# Early voltage recovery by dispersive holes generated uniformly

A short electron-beam pulse fills the oxide of a metal–SiO$_2$–silicon capacitor with holes at uniform density. The holes then hop toward the silicon and leave. In the model defined below, the fraction of the flat-band voltage shift recovered at early times is

$$
R(t)\equiv 1-\frac{\Delta V(t)}{\Delta V(0)}\simeq \frac{2}{\Gamma(1+2a)}\left(\frac{l}{L}\right)^2\left(\frac{t}{\tau}\right)^{2a}.
$$

Here $L$ is the oxide thickness, $l$ the hop length, and $a$ and $\tau$ describe the waiting times between hops. The derivation has three parts: electrostatics, a geometric average over starting points, and the statistics of the number of hops.

## Premises and conventions

- **Coordinate.** $x$ runs from the gate, $x=0$, to the silicon, $x=L$. All quantities depend on $x$ alone.
- **Generation.** At $t=0$ the pulse leaves holes with uniform density $p_0$. The pulse duration is set to zero, and the electrons are taken to have left the oxide at $t=0$.
- **Motion.** The gate bias drives every hop toward the silicon. Each hop has length $l$. A hole that reaches or passes $x=L$ leaves the oxide and does not return.
- **No permanent capture.** Each hole in the oxide goes on hopping until it leaves.
- **Independence.** The waiting times are independent and share one probability density $\psi(t)$, whatever the position of the hole and the density of the others. The first waiting time starts at $t=0$.
- **Dispersive waiting.** With $\tilde\psi(s)=\int_0^\infty e^{-st}\psi(t)\,dt$ and $0<a<1$,

$$
\tilde\psi(s)=1-(s\tau)^a+o(s^a)\qquad (s\to0).
$$

- **Reading.** $\Delta V$ is the change of flat-band voltage caused by the holes. Taking the reading does not move them. The number of holes is large enough for their density to be replaced by its mean.

The mean waiting time is $-\tilde\psi'(0)$. It is infinite here, because $(1-\tilde\psi(s))/s\to\infty$ as $s\to0$. This is the meaning of "dispersive" on this page.

## Step 1: the voltage measures the first moment of the charge

Let $\rho(x)$ be the hole charge density and $\varepsilon$ the permittivity of the oxide. At flat band the field in the silicon vanishes. The holes therefore contribute a field $E$ with $E(L)=0$, and Gauss's law $\varepsilon\,dE/dx=\rho$ gives

$$
E(x)=-\frac1\varepsilon\int_x^L\rho(x')\,dx'.
$$

The gate potential relative to the silicon changes by the integral of $E$ from gate to silicon:

$$
\Delta V=\int_0^L E\,dx=-\frac1\varepsilon\int_0^L dx\int_x^L dx'\,\rho(x').
$$

Exchange the order of integration. For a given $x'$, the variable $x$ runs from $0$ to $x'$, which supplies a factor $x'$:

$$
\Delta V=-\frac1\varepsilon\int_0^L x\,\rho(x)\,dx.
$$

A hole thus counts in proportion to its distance from the gate as long as it is in the oxide, and counts zero once it has left. For the initial density $\rho=q p_0$, with $q$ the elementary charge,

$$
\Delta V(0)=-\frac{q p_0L^2}{2\varepsilon}.
$$

The shift is negative. Both $p_0$ and $\varepsilon$ cancel from the ratio $\Delta V(t)/\Delta V(0)$.

## Step 2: average over the starting points

Let $d(t)$ be the displacement a hole would have at time $t$ if the oxide continued beyond $x=L$. By the independence premise, $d$ does not depend on the starting point $x_0$. Since $d$ never decreases, the hole is still in the oxide at time $t$ exactly when $x_0+d<L$.

Take first all holes with one value $d<L$. Those still present started between $0$ and $L-d$, and each sits at $x_0+d$. Their share of the initial moment is

$$
\frac{\int_0^{L-d}(x_0+d)\,dx_0}{\int_0^L x_0\,dx_0}
=\frac{(L^2-d^2)/2}{L^2/2}=1-\frac{d^2}{L^2}.
$$

For $d\ge L$ no hole remains and the share is zero. Both cases are contained in $1-\min(d,L)^2/L^2$. Averaging over the distribution of $d$ gives

$$
\boxed{\;\frac{\Delta V(t)}{\Delta V(0)}=1-\frac{\langle\min(d,L)^2\rangle}{L^2}\;}
$$

### Why the linear term is absent

Two effects compete. Per initial hole, and for $d<L$:

- The holes that stay move away from the gate. A fraction $(L-d)/L$ gains $d$ each, so the moment grows by $d-d^2/L$.
- The holes that leave take their initial moment with them. The loss is $\frac1L\int_{L-d}^{L}x_0\,dx_0=d-\dfrac{d^2}{2L}$.

The linear terms cancel. The net change is $-d^2/(2L)$, and division by the initial mean moment $L/2$ returns $-d^2/L^2$. Early recovery is therefore governed by the second moment of the displacement.

## Step 3: the second moment of the number of hops

After $N(t)$ hops, $d=lN$. The event $N(t)\ge n$ means that the sum of the first $n$ waiting times is at most $t$. The density of that sum has the transform $\tilde\psi^n$, and integration over time divides the transform by $s$:

$$
\int_0^\infty e^{-st}\,P(N(t)\ge n)\,dt=\frac{\tilde\psi(s)^n}{s}.
$$

Because $N^2=\sum_{n=1}^{N}(2n-1)$,

$$
\langle N^2\rangle=\sum_{n=1}^\infty(2n-1)\,P(N\ge n).
$$

The sums $\sum_{n\ge1} n q^n=q/(1-q)^2$ and $\sum_{n\ge1} q^n=q/(1-q)$, valid for $0<q<1$ (here $q$ is a summation variable), then give the transform

$$
\int_0^\infty e^{-st}\langle N^2\rangle\,dt=\frac1s\,\frac{\tilde\psi(1+\tilde\psi)}{(1-\tilde\psi)^2}.
$$

As $s\to0$, the numerator tends to $2$ and $1-\tilde\psi\simeq(s\tau)^a$. The right-hand side behaves as $2\tau^{-2a}s^{-1-2a}$. The matching power of time follows from

$$
\int_0^\infty e^{-st}\,\frac{t^{b}}{\Gamma(1+b)}\,dt=s^{-1-b}\qquad(b>-1).
$$

Since $\langle N^2\rangle$ is a nondecreasing function of $t$, Karamata's Tauberian theorem applies and carries the behaviour at small $s$ over to large $t$:

$$
\langle N^2\rangle\simeq\frac{2}{\Gamma(1+2a)}\left(\frac t\tau\right)^{2a}\qquad(t/\tau\to\infty).
$$

## Step 4: what "early" means

Step 2 contains $\min(d,L)^2$, while Step 3 supplies $\langle d^2\rangle$. Their difference is the mean of $d^2-L^2$ over the cases with $d>L$. It can be bounded by means of the square

$$
\frac{d^4}{4L^2}-(d^2-L^2)=\left(\frac{d^2}{2L}-L\right)^2\ge0 .
$$

Hence

$$
0\le\frac{\langle d^2\rangle-\langle\min(d,L)^2\rangle}{L^2}\le\frac{\langle d^4\rangle}{4L^4}.
$$

The fourth moment follows in the same way as the second. With $N^4=\sum_{n=1}^N[n^4-(n-1)^4]$ and

$$
\sum_{n=1}^\infty[n^4-(n-1)^4]\,q^n=\frac{q(1+11q+11q^2+q^3)}{(1-q)^4},
$$

the numerator tends to $24$ as $q=\tilde\psi\to1$. Karamata's theorem gives

$$
\langle N^4\rangle\simeq\frac{24}{\Gamma(1+4a)}\left(\frac t\tau\right)^{4a}.
$$

Define the scaled displacement

$$
\epsilon=\frac lL\left(\frac t\tau\right)^a .
$$

The second-moment term in $R$ is of order $\epsilon^2$, and the bound on the correction is of order $\epsilon^4$. Therefore

$$
\boxed{\;R(t)\simeq\frac{2\epsilon^2}{\Gamma(1+2a)}
=\frac{2}{\Gamma(1+2a)}\left(\frac lL\right)^2\left(\frac t\tau\right)^{2a}\;}
$$

in the sense that the ratio of the two sides tends to 1 when $t/\tau\to\infty$ and $\epsilon\to0$ together. "Early" means early compared with the time at which $\epsilon$ reaches 1, but late compared with $\tau$. Such a window requires $l\ll L$.

## Check: the whole curve for $a=1/2$

For $a=1/2$ the recovery can be followed from start to finish in the limit $l/L\to0$, $t/\tau\to\infty$ at fixed $\epsilon$. Write $d=yL$, which takes $n\simeq yL/l$ hops. Measure the sum of these $n$ waiting times in units of $t$, and let $\sigma$ be the transform variable belonging to that scaled time. Its density has the transform

$$
\tilde\psi(\sigma/t)^n\to\exp\!\left[-\frac{yL}{l}\sqrt{\frac{\sigma\tau}{t}}\right]=e^{-(y/\epsilon)\sqrt\sigma}.
$$

The function with transform $e^{-b\sqrt\sigma}/\sigma$ is $\operatorname{erfc}\!\big(b/(2\sqrt{u})\big)$, where $u$ is the scaled time. By the continuity theorem for Laplace transforms, setting $u=1$ gives

$$
P(d\ge yL)\to\operatorname{erfc}\!\left(\frac{y}{2\epsilon}\right).
$$

The identity $\langle\min(d,L)^2\rangle=\int_0^L2z\,P(d\ge z)\,dz$ and one integration by parts yield

$$
\begin{aligned}
R&=2\int_0^1y\,\operatorname{erfc}\!\left(\frac{y}{2\epsilon}\right)dy\\
&=2\epsilon^2+(1-2\epsilon^2)\operatorname{erfc}\!\left(\frac1{2\epsilon}\right)-\frac{2\epsilon}{\sqrt\pi}\,e^{-1/(4\epsilon^2)} .
\end{aligned}
$$

As $\epsilon\to0$ the last two terms vanish faster than any power of $\epsilon$. What remains is $2\epsilon^2$, which agrees with the general result because $\Gamma(2)=1$. As $\epsilon\to\infty$ the integrand tends to $y$, so $R\to1$: all holes have left.

How far does the early-time formula follow the whole recovery? The plot shows both against $\epsilon$ for $a=1/2$, in the limit $l/L\to0$, $t/\tau\to\infty$. The curves coincide at small $\epsilon$ and then separate: at $\epsilon=1/2$ the formula gives $1/2$, while the recovery is 0.37.

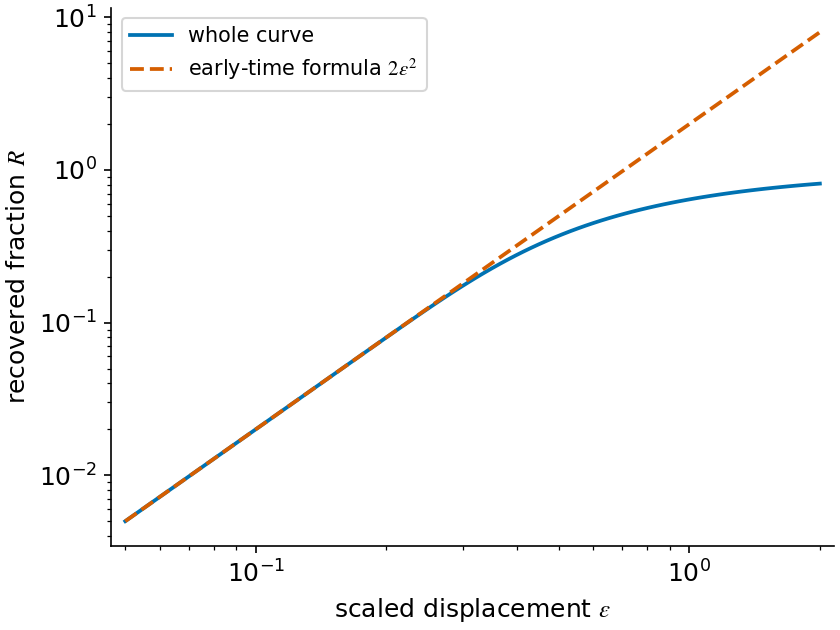

## Consequences

**The exponent is doubled.** The same method gives the mean number of hops. Its transform is $\frac1s\,\tilde\psi/(1-\tilde\psi)$, so $\langle N\rangle\simeq(t/\tau)^a/\Gamma(1+a)$. The mean displacement grows as $t^a$, while the early recovery grows as $t^{2a}$. On a double logarithmic plot of $R$ against $t$, the early slope is $2a$.

**The spread of displacements matters.** Replacing $\langle d^2\rangle$ by $\langle d\rangle^2$ would give a recovery too small by the factor

$$
\frac{\langle d^2\rangle}{\langle d\rangle^2}\to\frac{2\,\Gamma(1+a)^2}{\Gamma(1+2a)} .
$$

**The direction of drift matters.** Suppose the same hops go toward the gate, and holes leave there. For $d<L$ the remaining holes then fill $0<x<L-d$, so the recovery at fixed $d$ is

$$
1-\frac{(L-d)^2}{L^2}=\frac{2d}{L}-\frac{d^2}{L^2}.
$$

The linear term survives, since motion and loss now both reduce the moment. For $d\ge L$ the recovery is 1, and it differs from $2d/L$ by $2d/L-1\le d^2/L^2$. The correction to the mean of $2d/L$ is thus at most $\langle d^2\rangle/L^2$, of order $\epsilon^2$. Early recovery toward the gate is $2\epsilon/\Gamma(1+a)$, with exponent $a$ in place of $2a$.

## A waiting-time law with explicit corrections

For the following waiting-time law, the second and fourth moments of $N(t)$ can be calculated at every $t>0$, and with them bounds on $R(t)$:

$$
\tilde\psi(s)=\frac{1}{1+(s\tau)^a}.
$$

It has the required expansion at small $s$. It is also the transform of a probability density: $1/(1+z)$ is completely monotone in $z$, $(s\tau)^a$ is a Bernstein function of $s$, their composition is completely monotone, and its value at $s=0$ is 1. Since it vanishes as $s\to\infty$, no waiting time is zero with finite probability.

With $z=(s\tau)^a$, the transforms of Steps 3 and 4 become finite sums of powers:

$$
\frac{\tilde\psi(1+\tilde\psi)}{(1-\tilde\psi)^2}=\frac2{z^2}+\frac1z,
$$

$$
\frac{\tilde\psi(1+11\tilde\psi+11\tilde\psi^2+\tilde\psi^3)}{(1-\tilde\psi)^4}=\frac{24}{z^4}+\frac{36}{z^3}+\frac{14}{z^2}+\frac1z .
$$

Inverting term by term, with $\theta=(t/\tau)^a$, gives for every $t>0$

$$
\langle N^2\rangle=\frac{2\theta^2}{\Gamma(1+2a)}+\frac{\theta}{\Gamma(1+a)},
$$

$$
\langle N^4\rangle=\frac{24\,\theta^4}{\Gamma(1+4a)}+\frac{36\,\theta^3}{\Gamma(1+3a)}+\frac{14\,\theta^2}{\Gamma(1+2a)}+\frac{\theta}{\Gamma(1+a)} .
$$

The bound of Step 4 then encloses the recovery:

$$
\frac{l^2}{L^2}\langle N^2\rangle-\frac{l^4}{4L^4}\langle N^4\rangle\;\le\;R(t)\;\le\;\frac{l^2}{L^2}\langle N^2\rangle .
$$

## Numerical illustration

Consider a capacitor with $L=$ 100 nm of SiO$_2$. The pulse produces an initial shift $\Delta V(0)=-$0.2 V, and the shift is read again at $t=$ 1 ms. The hop parameters are assumed: $l=$ 1 nm, $\tau=$ 100 ns and $a=$ 0.25. The waiting-time law is that of the previous section, so the results belong to this model.

1. The hop factor is $\theta=(t/\tau)^a=$ 10, and the scaled displacement is $\epsilon=\theta\,l/L=$ 0.100.
2. The early-time formula gives $R=2\epsilon^2/\Gamma(1+2a)=$ 0.0226.
3. In volts, the shift has moved back toward zero by $R\,|\Delta V(0)|=$ 4.51 mV.
4. The enclosure places the recovery of the model between 0.02297 and 0.02367. The early-time formula lies below this interval and falls short of the model's recovery by at most 4.7 percent.